# Whose binding energy holds a titanium atom in Ti-W?

**Student:** Mass conservation fixes the steady surface of a sputtered Ti-W target. What is left to assume?

**Lecturer:** The yields. Let A be Ti and B be W, with atomic fractions $c_i^s$ at the surface and $c_i^b$ in the bulk. Define the component yield $Y_i$ so that each ion removes $Y_i c_i^s$ atoms of $i$. Suppose that sputtered atoms don't return and that the altered layer has reached a constant content. Bulk material enters it from below as the surface recedes, so what leaves must have the bulk ratio:

$$\frac{Y_A c_A^s}{Y_B c_B^s}=\frac{c_A^b}{c_B^b}\quad\Rightarrow\quad R\equiv\frac{c_A^s}{c_B^s}=\frac{Y_B}{Y_A}\,\frac{c_A^b}{c_B^b}.$$

Conservation says nothing about $Y_B/Y_A$.

**Student:** Cascade theory does. I put in masses and binding energies.

**Lecturer:** For linear cascades with a common power-law exponent $m<1/2$, it gives

$$\frac{Y_A}{Y_B}=\left(\frac{M_B}{M_A}\right)^{2m}\left(\frac{U_B}{U_A}\right)^{1-2m}.$$

Which $U_A$ did you use?

**Student:** That of pure titanium. A titanium atom is a titanium atom.

**Lecturer:** That is the assumption. It ignores the neighbours. Let us drop it and count bonds. Give every surface atom the same number of neighbours, mixed at random with the surface composition, and write $c=c_A^s$. Let $U_{AA}$ and $U_{BB}$ be the binding energies of the pure elements, and $U_{AB}$ that of an atom surrounded entirely by the other kind. Averaging over neighbours gives

$$U_A=cU_{AA}+(1-c)U_{AB},\qquad U_B=cU_{AB}+(1-c)U_{BB}.$$

For now, take $U_{AB}=\bar U=(U_{AA}+U_{BB})/2$.

**Student:** Then $U$ depends on $c$, and $c$ depends on $U$. You have made it circular.

**Lecturer:** It is one equation for $c$. With $\delta=(U_{BB}-U_{AA})/\bar U$, the energies become

$$U_A=\bar U\left(1-\frac{c\delta}{2}\right),\qquad U_B=\bar U\left(1+\frac{(1-c)\delta}{2}\right),$$

and the steady state obeys

$$\frac{c}{1-c}=\left(\frac{M_A}{M_B}\right)^{2m}\left(\frac{U_A}{U_B}\right)^{1-2m}\frac{c_A^b}{c_B^b}.$$

The left side rises from zero to infinity. For $0<\delta<2$ the right side falls, because

$$\frac{d}{dc}\ln\frac{U_A}{U_B}=-\frac{\delta^2\bar U^2}{4U_AU_B}<0.$$

So there is one solution.

**Student:** And the first correction? I don't want to solve for $c$ just to see its sign.

**Lecturer:** You needn't. Expand the logarithm for small $\delta$:

$$\ln\frac{U_B}{U_A}=\frac{(1-c)\delta}{2}+\frac{c\delta}{2}+O(\delta^2)=\frac{\delta}{2}+O(\delta^2).$$

The composition cancels. With pure-element energies,

$$\ln\frac{U_{BB}}{U_{AA}}=\ln\frac{1+\delta/2}{1-\delta/2}=\delta+O(\delta^3).$$

Mixing the neighbours halves the binding contrast at first order. If $R_0$ is the surface ratio from pure-element energies, then

$$\ln\frac{R}{R_0}=(1-2m)\frac{\delta}{2}+O(\delta^2).$$

The sign is positive for $U_{BB}>U_{AA}$: the surface keeps more titanium than your calculation says.

**Student:** Half of a small number could still be small. Show me for the barrier target.

**Lecturer:** Take a target with a bulk titanium fraction of 0.3, and masses of 47.867 amu for Ti and 183.84 amu for W. For the model, assume $U_{AA}$ = 5 eV, $U_{BB}$ = 9 eV and $m$ = 0.1. Then $\delta$ = 0.571.

| Surface model | Ti fraction | Ti/W ratio |
|---|---:|---:|
| Pure-element energies | 0.170 | 0.205 |
| Mixed neighbours, full equation | 0.209 | 0.265 |

The first-order term in $\ln(R/R_0)$ is 0.229, which multiplies the ratio by 1.26. The full equation gives a factor of 1.29. These sizes belong to the model with its assumed energies and exponent.

$\ln(R/R_0)$ is plotted against $\delta$ from the full equation and to first order, with the two masses, the bulk titanium fraction of 0.3, $m$ = 0.1 and $U_{AB}=\bar U$ held fixed. The two curves start together, but the full correction grows faster, so the first-order term increasingly underestimates it. At the marked $\delta$ = 0.571 of our example the gap is still small.

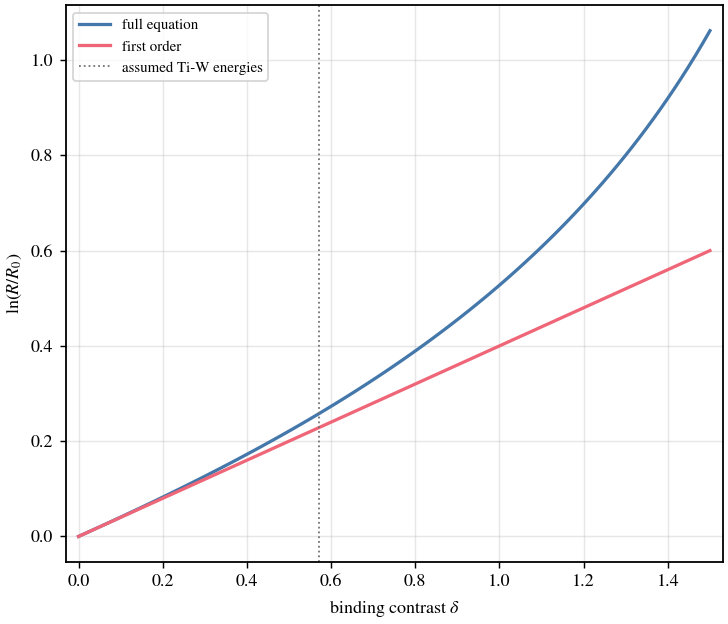

**Student:** So the sputtered flux also carries more titanium?

**Lecturer:** No. The steady flux keeps the bulk ratio in both calculations. A smaller $Y_A/Y_B$ is balanced by a larger $c_A^s/c_B^s$. The correction changes the surface that delivers the flux, not the flux ratio.

**Student:** Your halving rests on the unlike bond being the average of the like ones. What if it isn't?

**Lecturer:** Write $U_{AB}=(1+w)\bar U$ and keep first order in $\delta$ and $w$. The extra terms are $(1-c)w$ in $U_A/\bar U$ and $cw$ in $U_B/\bar U$, so

$$\ln\frac{R}{R_0}\simeq(1-2m)\left[\frac{\delta}{2}+(1-2c_0)w\right].$$

Here $c_0$ is the surface titanium fraction at $\delta=w=0$, where the masses alone set the yield ratio. For this target $c_0$ = 0.247, below one half. Stronger unlike bonds, $w>0$, therefore enlarge the correction, and weaker ones reduce it.